# The order $m\alpha^6$ Hamiltonian: a two-mode model and the 2p levels of Li²⁺

## Conventions and general statement

Set $\hbar=c=1$. A Dirac particle of mass $m$ moves in a smooth static potential energy $V(\mathbf r)$, with no vector potential. With $P=\boldsymbol\sigma\cdot\mathbf p$, its Hamiltonian is

$$H=\beta m+\lambda\mathcal O+\lambda^2V,\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \mathcal O=\begin{pmatrix}0&P\\P&0\end{pmatrix}.$$

The parameter $\lambda$ counts momenta as first order and the potential as second order, and all expansions are formal power series in it. Block-diagonal operators are called even, and block-off-diagonal ones odd. A Foldy–Wouthuysen transformation removes the odd part order by order. It leaves the upper block $m+\lambda^2H_2+\lambda^4H_4+\lambda^6H_6+\dots$, with

$$H_2=\frac{P^2}{2m}+V,\qquad H_4=-\frac{P^4}{8m^3}-\frac{[P,[P,V]]}{8m^2},\tag{1}$$

$$H_6=\frac{P^6}{16m^5}-\frac{[P,V]^2}{8m^3}+\frac{5\,[P^2,[P^2,V]]}{128m^4}+\frac{3\,\{P^2,[P,[P,V]]\}}{64m^4}.\tag{2}$$

Braces denote the anticommutator. The Pauli algebra gives $P^2=p^2$, $[P,V]^2=-(\nabla V)^2$ and $[P,[P,V]]=-\nabla^2V-2\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)$, so that

$$\begin{aligned}H_6={}&\frac{p^6}{16m^5}+\frac{(\nabla V)^2}{8m^3}+\frac{5}{128m^4}[p^2,[p^2,V]]\\&-\frac{3}{64m^4}\{p^2,\nabla^2V\}-\frac{3}{32m^4}\{p^2,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)\}.\end{aligned}\tag{3}$$

Let $\psi$ be a normalized eigenstate of $H_2$ whose eigenvalue $E_2$ is nondegenerate within its symmetry sector. Angle brackets denote expectation values in $\psi$. The reduced resolvent $G$ vanishes on $\psi$ and equals $(E_2-H_2)^{-1}$ on the rest of that sector. Rayleigh–Schrödinger perturbation theory gives $E=m+\lambda^2E_2+\lambda^4E_4+\lambda^6E_6+\dots$, where

$$E_4=\langle H_4\rangle,\qquad E_6=\langle H_6\rangle+\langle H_4GH_4\rangle.\tag{4}$$

We write $T_1,\dots,T_4$ for the expectation values of the four terms of (2), in that order, and $T_5=\langle H_4GH_4\rangle$.

## Derivation

Define $C_1=[\mathcal O,V]$ and $C_{n+1}=[\mathcal O,C_n]$, and form $e^SHe^{-S}$ with $S=\lambda\beta\mathcal O/2m$. Through sixth order the even part is

$$\beta m+\lambda^2\left(\frac{\beta\mathcal O^2}{2m}+V\right)-\lambda^4\left(\frac{\beta\mathcal O^4}{8m^3}+\frac{C_2}{8m^2}\right)+\lambda^6\left(\frac{\beta\mathcal O^6}{144m^5}+\frac{C_4}{384m^4}\right).$$

The odd part begins with $\lambda^3\mathcal O'$, where $\mathcal O'=\beta C_1/2m-\mathcal O^3/3m^2$. A second transformation, generated by $\lambda^3\beta\mathcal O'/2m$, cancels this term and adds to the even part $\lambda^6$ times

$$\frac{\beta\mathcal O'^2}{2m}=\frac{\beta\mathcal O^6}{18m^5}-\frac{\beta C_1^2}{8m^3}+\frac{[\mathcal O^3,C_1]}{12m^4}.$$

The odd remainder is of order $\lambda^5$, so its removal leaves the even part unchanged through $\lambda^6$.

In the upper block, $\beta$ becomes 1 and $\mathcal O$ becomes $P$. The coefficients of $P^6$ add to $1/16m^5$. Between eigenvectors of $P$ with eigenvalues $a$ and $b$, the two terms in $m^{-4}$ multiply the matrix element of $V/m^4$ by

$$\frac{(a-b)^4}{384}+\frac{(a^3-b^3)(a-b)}{12}=\frac{5}{128}(a^2-b^2)^2+\frac{3}{64}(a^2+b^2)(a-b)^2.$$

The right side represents the last two terms of (2). No step used a commutation relation between $P$ and $V$, so (1), (2) and (4) also hold when $P$ and $V$ are any two Hermitian matrices of the same size.

## The two-mode model

From here on $m=1$. With a single mode all commutators in (2) vanish, so a model with all four terms needs at least two modes. Take

$$P=\begin{pmatrix}a&0\\0&b\end{pmatrix},\qquad V=v\tau_1,$$

where the $\tau_i$ are Pauli matrices in mode space. The parameters are real, with $v\neq0$ and $a^2\neq b^2$. These are the matrices of $\boldsymbol\sigma\cdot\mathbf p$ and of the potential $2v\cos[(a-b)z]$ between the plane waves $e^{iaz}$ and $e^{ibz}$ with spin up along $z$. The model is the resulting $4\times4$ matrix $H$. Abbreviate

$$u=\frac{a^2+b^2}{2},\qquad d=\frac{a^2-b^2}{2},\qquad q=a-b,$$

$$\Omega=\pm\sqrt{\frac{d^2}{4}+v^2},\qquad w=\frac{v^2(a+b)^2}{4\Omega}.$$

The sign of $\Omega$ labels the two positive-energy levels.

### Spectrum in closed form

Let the Pauli matrices $\rho_i$ act on the upper and lower components, so that $H=\rho_3+\lambda\rho_1P+\lambda^2v\tau_1$. The matrix $\rho_2\tau_3$ anticommutes with $H$, so the eigenvalues come in pairs $\pm E$. Squaring gives

$$H^2=1+\lambda^2u+\lambda^4v^2+\lambda^2\left[d\,\tau_3+2v\,\rho_3\tau_1+\lambda v(a+b)\,\rho_1\tau_1\right].$$

The three matrices in the bracket anticommute pairwise. The bracket is therefore traceless with square $4\Omega^2+\lambda^2v^2(a+b)^2$, and

$$E^2=1+\lambda^2u+\lambda^4v^2+2\lambda^2\Omega\sqrt{1+\lambda^2w/\Omega}.\tag{5}$$

The coefficients of $\lambda^2$, $\lambda^4$ and $\lambda^6$ on the right are $u+2\Omega$, $v^2+w$ and $-w^2/4\Omega$. On the left they are $2E_2$, $2E_4+E_2^2$ and $2E_6+2E_2E_4$. Matching them yields

$$E_2=\frac u2+\Omega,\qquad E_4=\frac{v^2+w-E_2^2}{2},\qquad E_6=-\frac{w^2}{8\Omega}-E_2E_4.\tag{6}$$

### The same levels from the effective Hamiltonian

In the model $P^2=u+d\tau_3$, and the commutators are

$$[P,V]=iqv\,\tau_2,\qquad [P,[P,V]]=q^2v\,\tau_1,\qquad [P^2,[P^2,V]]=4d^2v\,\tau_1.$$

Equation (1) becomes

$$H_2=\frac u2+\frac d2\tau_3+v\tau_1,\qquad H_4=-\frac{u^2+d^2}{8}-\frac{ud}{4}\tau_3-\frac{q^2v}{8}\tau_1.$$

The eigenvalues of $H_2$ are $u/2+\Omega$, with $\langle\tau_3\rangle=d/2\Omega$ and $\langle\tau_1\rangle=v/\Omega$. Hence

$$\langle H_4\rangle=-\frac{u^2+d^2}{8}-\frac{ud^2+q^2v^2}{8\Omega},$$

which equals $E_4$ of (6) because $(a+b)^2=4u-q^2$. The four terms of $H_6$ give

$$T_1=\frac{u^3+3ud^2}{16}+\frac{d^2(3u^2+d^2)}{32\Omega},\qquad T_2=\frac{q^2v^2}{8},$$

$$T_3=\frac{5d^2v^2}{32\Omega},\qquad T_4=\frac{3uq^2v^2}{32\Omega}.$$

The second-order sum has one intermediate state. The element of $H_4$ between the two levels has modulus $(a+b)^2\lvert dv/16\Omega\rvert$, and the energy denominator is $2\Omega$. With $d^2=4(\Omega^2-v^2)$,

$$T_5=\frac{d^2v^2(a+b)^4}{512\,\Omega^3}=\frac{v^2(a+b)^4}{128\,\Omega}-\frac{w^2}{8\Omega}.$$

The last term is the first term of $E_6$ in (6). Inserting $(a+b)^4=16u^2-4uq^2-4d^2$ in the remaining terms gives

$$T_1+T_2+T_3+T_4+\frac{v^2(a+b)^4}{128\,\Omega}=-E_2E_4.$$

Thus $T_1+\dots+T_5$ equals the coefficient $E_6$ of the closed-form eigenvalue, for both levels and all allowed $a$, $b$ and $v$.

The model also determines the coefficients in (2). Treat them as four unknown constants, keep $H_4$ fixed, and require (4) to reproduce (6):

1. The limit $v\to0$ removes $T_2$, $T_3$ and $T_4$ and fixes the first coefficient.
2. Averaging over the two signs of $\Omega$ removes $T_3$ and $T_4$ and fixes the second.
3. The limit $b\to-a$ removes $T_3$ and fixes the fourth.
4. Any case with $a^2\neq b^2$ then fixes the third.

### Numbers

Take the assumed model parameters $a$ = 2, $b$ = 1 and $v$ = 2. For the last row set $\lambda=Z\alpha$ = 0.021892, where $Z$ = 3 and $\alpha$ is the fine-structure constant.

| Quantity | Lower level, $\Omega<0$ | Upper level, $\Omega>0$ |
|---|---|---|
| $E_2$ | -0.8860 | 3.3860 |
| $E_4$ | -0.4992 | -1.6258 |
| $T_1$ | 1.3400 | 2.7225 |
| $T_2$ | 0.5000 | 0.5000 |
| $T_3$ | -0.6584 | 0.6584 |
| $T_4$ | -0.4389 | 0.4389 |
| $T_5$ | -0.1461 | 0.1461 |
| $T_1+\dots+T_5$ | 0.5966 | 4.4659 |
| $E_6$ from (6) | 0.5966 | 4.4659 |
| $(E-1-\lambda^2E_2-\lambda^4E_4)/\lambda^6$ from (5) | 0.5963 | 4.4585 |

The last row contains the higher orders of (5) and differs from $E_6$ by a term of order $\lambda^2$.

## The 2p levels of Li²⁺

Describe the ion by the one-electron Dirac equation with a fixed point nucleus of charge number $Z$ = 3. With lengths in units of $1/mZ\alpha$ and energies in units of $m$, the Hamiltonian has $\lambda=Z\alpha$ and $V=-1/r$.

The 2p state has $E_2=-1/8$, radial function $re^{-r/2}/\sqrt{24}$ and moments $\langle r^k\rangle=(k+4)!/24$ for integer $k\ge-4$. It is nondegenerate at fixed parity, $j$ and $m_j$. The spin–orbit operator is $\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)=s/r^3$, where the eigenvalue $s$ of $\boldsymbol\sigma\cdot\mathbf L$ is 1 for $j=3/2$ and $-2$ for $j=1/2$. Both values satisfy $s^2=2-s$.

### First order in $H_6$

Define $W=E_2-V$, so that $p^2\psi=2W\psi$. The term with $\nabla^2V=4\pi\delta^3(\mathbf r)$ drops out because $W\lvert\psi\rvert^2$ vanishes at the origin. The other terms of (3) reduce to moments through $(\nabla V)^2=r^{-4}$ and

$$\langle p^6\rangle=4\langle Wp^2W\rangle=8\langle W^3\rangle+4\langle r^{-4}\rangle,$$

$$\langle[p^2,[p^2,V]]\rangle=-2\langle[V,[p^2,V]]\rangle=-4\langle r^{-4}\rangle,$$

$$\langle\{p^2,s/r^3\}\rangle=4s\langle W/r^3\rangle.$$

The middle line uses $\langle[H_2,[p^2,V]]\rangle=0$.

### Second order in $H_4$

Applying $H_4$ to the state gives $H_4\psi=g(r)\psi$, with

$$g=-\frac1{128}+\frac1{8r}-\frac1{4r^2}+\frac{s-2}{4r^3},\qquad E_4=\langle g\rangle=\frac{4s-7}{384}.$$

Up to a multiple of $\psi$, write $GH_4\psi=f(r)\psi$. The equation $(E_2-H_2)f\psi=(g-E_4)\psi$ reads

$$\frac{f''}{2}+\left(\frac2r-\frac12\right)f'=g-E_4,$$

and three functions suffice to solve it:

$$f=\frac{2-s}{4r}+\frac{s-4}{12}\ln r+\frac{s-1}{48}\,r.$$

The delta function in $H_4$ does not contribute, because $f\lvert\psi\rvert^2$ vanishes at the origin. Integration by parts gives $T_5=\langle f(g-E_4)\rangle=-\tfrac12\langle f'^2\rangle$, which is again a sum of moments.

### Comparison with the Dirac levels

In the table $s^2=2-s$ has been used. The frequencies are the coefficients multiplied by $mc^2(Z\alpha)^6/h$ = 13601.7 MHz, with $m$ the electron mass.

| Term | Coefficient | $2p_{1/2}$ (MHz) | $2p_{3/2}$ (MHz) |
|---|---|---|---|
| $T_1$ | $21/2^{10}$ | 278.94 | 278.94 |
| $T_2$ | $1/192$ | 70.84 | 70.84 |
| $T_3$ | $-5/768$ | -88.55 | -88.55 |
| $T_4$ | $-7s/512$ | 371.92 | -185.96 |
| $T_5$ | $(31s-41)/(3\cdot2^{9})$ | -912.09 | -88.55 |
| $E_6$ | $(20s-23)/(3\cdot2^{10})$ | -278.94 | -13.28 |

For $\lambda<1$ and $\gamma=\sqrt{1-\lambda^2}$, the Dirac–Coulomb eigenvalues with $n=2$ are

$$E_{j=1/2}=\sqrt{\frac{1+\gamma}{2}}=1-\frac{\lambda^2}{8}-\frac{5\lambda^4}{128}-\frac{21\lambda^6}{2^{10}}-\dots,$$

$$E_{j=3/2}=\sqrt{1-\frac{\lambda^2}{4}}=1-\frac{\lambda^2}{8}-\frac{\lambda^4}{128}-\frac{\lambda^6}{2^{10}}-\dots$$

Their $\lambda^6$ coefficients equal $(20s-23)/(3\cdot2^{10})$ at $s=-2$ and $s=1$, as (4) requires. The fine-structure interval is

$$E_{j=3/2}-E_{j=1/2}=\frac{\lambda^4}{4(1+\gamma)^2(E_{j=3/2}+E_{j=1/2})}=\frac{\lambda^4}{32}+\frac{5\lambda^6}{256}+\dots$$

The closed form gives 887157.73 MHz. The $\lambda^4$ term supplies 886891.99 MHz and the $\lambda^6$ term 265.66 MHz, leaving 0.084 MHz for higher orders. The $\lambda^6$ term is the sum of two contributions of opposite sign: -557.88 MHz from $\langle H_6\rangle$ and 823.54 MHz from $T_5$.

Compared with the closed-form interval, the series truncated after $\lambda^4$ and after $\lambda^6$ falls short by the fractions plotted against $Z$, with $\lambda=Z\alpha$. For small $Z$ these errors grow as $Z^2$ and $Z^4$, and for Li²⁺ the $\lambda^6$ term lowers the error from 3.0 × 10⁻⁴ to 9.5 × 10⁻⁸. The gain shrinks for heavy ions, where $\lambda$ is no longer small.

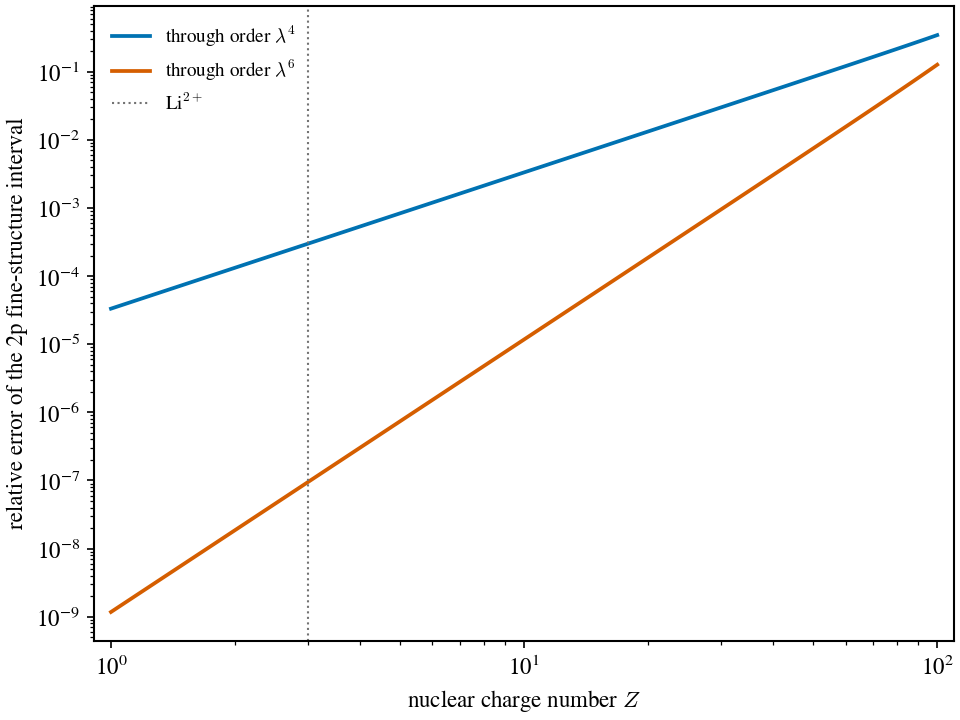

## Cancellation for S states

For a Coulomb S state $\langle r^{-4}\rangle$ diverges, so round off the potential inside a radius $r_0$. Eliminating the lower component at $E=1+\lambda^2\varepsilon$ gives an equation for the upper component $\varphi$:

$$\varepsilon\varphi=V\varphi+P\,[2+\lambda^2(\varepsilon-V)]^{-1}P\varphi.$$

With $A=-PWP/4$, its expansion yields $E_4=\langle A\rangle$ and

$$E_6=\tfrac18\langle PW^2P\rangle-\tfrac14E_4\langle P^2\rangle+\langle AGA\rangle.\tag{7}$$

Equation (1) can be written as $H_4=A-\tfrac18\{P^2,H_2-E_2\}$, so $H_4\psi=A\psi-\tfrac14(H_2-E_2)W\psi$. Using $G(H_2-E_2)=\lvert\psi\rangle\langle\psi\rvert-1$ and $\langle W(H_2-E_2)W\rangle=\tfrac12\langle(\nabla V)^2\rangle$, we find

$$\langle H_4GH_4\rangle=\langle AGA\rangle-\tfrac14E_4\langle P^2\rangle-X,\qquad X=\tfrac1{32}\langle(\nabla V)^2\rangle-\tfrac14\langle\{A,W\}\rangle.$$

Comparison of (4) with (7) then gives $\langle H_6\rangle=\tfrac18\langle PW^2P\rangle+X$.

Near the nucleus, outside $r_0$, an S state has $A\psi\propto r^{-2}$ and $GA\psi\propto\ln r$. As $r_0\to0$, the first term of $X$ therefore diverges as $1/r_0$ and the second as $\ln r_0$. The integrands in (7) are at most as singular as $r^{-2}\ln r$, which is integrable in three dimensions. Both divergences are thus contained in $X$, which cancels between $\langle H_6\rangle$ and $\langle H_4GH_4\rangle$.

For the 1s state, $\psi\propto e^{-r}$, $E_4=-1/8$ and $GA\psi=-\tfrac12(\ln r)\psi$ up to a multiple of $\psi$. Equation (7) gives $E_6=\tfrac5{32}+\tfrac1{32}-\tfrac14=-\tfrac1{16}$, the $\lambda^6$ coefficient of the Dirac ground-state energy $\sqrt{1-\lambda^2}$.